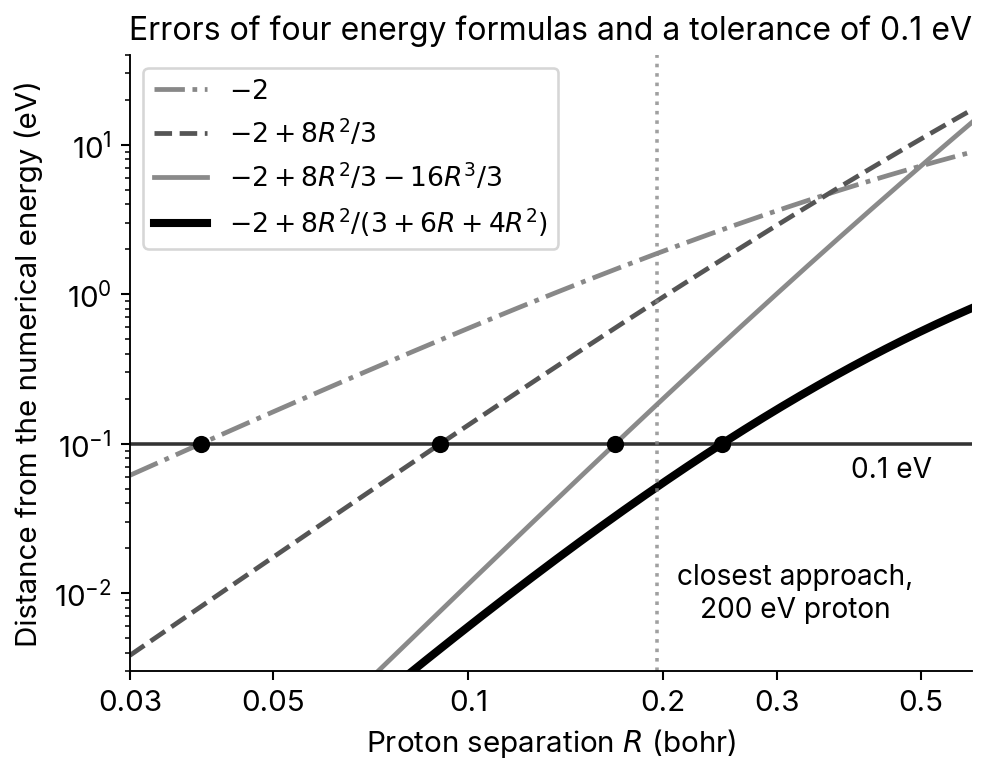

The range of an approximate formula is fixed only once a tolerance has been chosen. Here the quantity is the ground-state electronic energy $E(R)$ of H$_2^+$: one nonrelativistic electron and two fixed point protons a distance $R$ apart, with the proton repulsion $1/R$ left out. The formulas in the legend are in hartree, with $R$ in bohr. Each curve shows how far one of them lies from a numerical solution of the two-centre Schrödinger equation. The horizontal line sets the tolerance at 0.1 eV, and each dot marks the separation at which a formula has used it up.

The first three formulas are successive truncations of the short-distance expansion, and each added term moves the dot to the right. The fourth is the energy expectation value of the trial function $e^{-(r_a+r_b)}$, where $r_a$ and $r_b$ are the distances from the electron to the protons. This function has the correct cusp at each proton, and its energy has a closed form:

$$E(R)\approx-2+\frac{8R^2}{3+6R+4R^2}.$$

**To within 0.1 eV, this formula serves from $R=0$ to just under 0.25 bohr.** Being variational, it errs only upwards.

Its advantage at larger $R$ can be understood from the point where the thin solid curve meets the dash-dotted one. The cubic formula can be written as

$$-2+\frac{8R^2}{3}(1-2R),$$

so at $R=\tfrac12$ its correction vanishes and it returns the united-atom value $-2$. Beyond that point it falls below $-2$, which the true electronic energy never does. The fraction keeps its correction positive. At $R=\tfrac12$ it gives a rise of $2/7$ hartree, or 7.8 eV. The dash-dotted curve, which measures the error of the constant $-2$, is the true rise itself. Read its height at the crossing and subtract it from 7.8 eV: the small remainder is the height of the thick curve directly below.

The size of the advantage depends on the tolerance. At 0.1 eV the fourth dot lies at about 1.5 times the separation of the third. Now lower the line to $10^{-2}$ eV. The two solid curves meet it at about 0.10 and 0.12 bohr, a ratio of only 1.2. They draw together because the fraction, expanded in $R$, reproduces the cubic formula exactly through $R^3$. Both therefore leave errors of order $R^4$, and correct cusps do not guarantee the smaller coefficient. Below the frame the order in fact reverses:

| $R$ (bohr) | error of cubic formula (eV) | error of fraction (eV) |
|---|---|---|
| 0.04 | $2.5\times10^{-4}$ | $2.3\times10^{-4}$ |
| 0.02 | $1.4\times10^{-5}$ | $1.6\times10^{-5}$ |

The fraction is thus the better choice at the tolerance drawn, while the polynomial is better in the extreme short-distance limit.

The dotted line puts the range to use. It marks the classical turning point of a 200 eV proton that meets a free hydrogen atom at rest, head-on, with the electron following adiabatically in its ground state. Of the four dots, only the last lies beyond this line. The fraction therefore meets the tolerance at the turning point and over the final stretch leading to it, from the fourth dot inwards; farther out, the numerical energy is needed. This concerns the accuracy of one potential curve, not of the whole collision: an electron that starts on one proton is an equal mixture of this state and the ungerade one, which needs its own curve.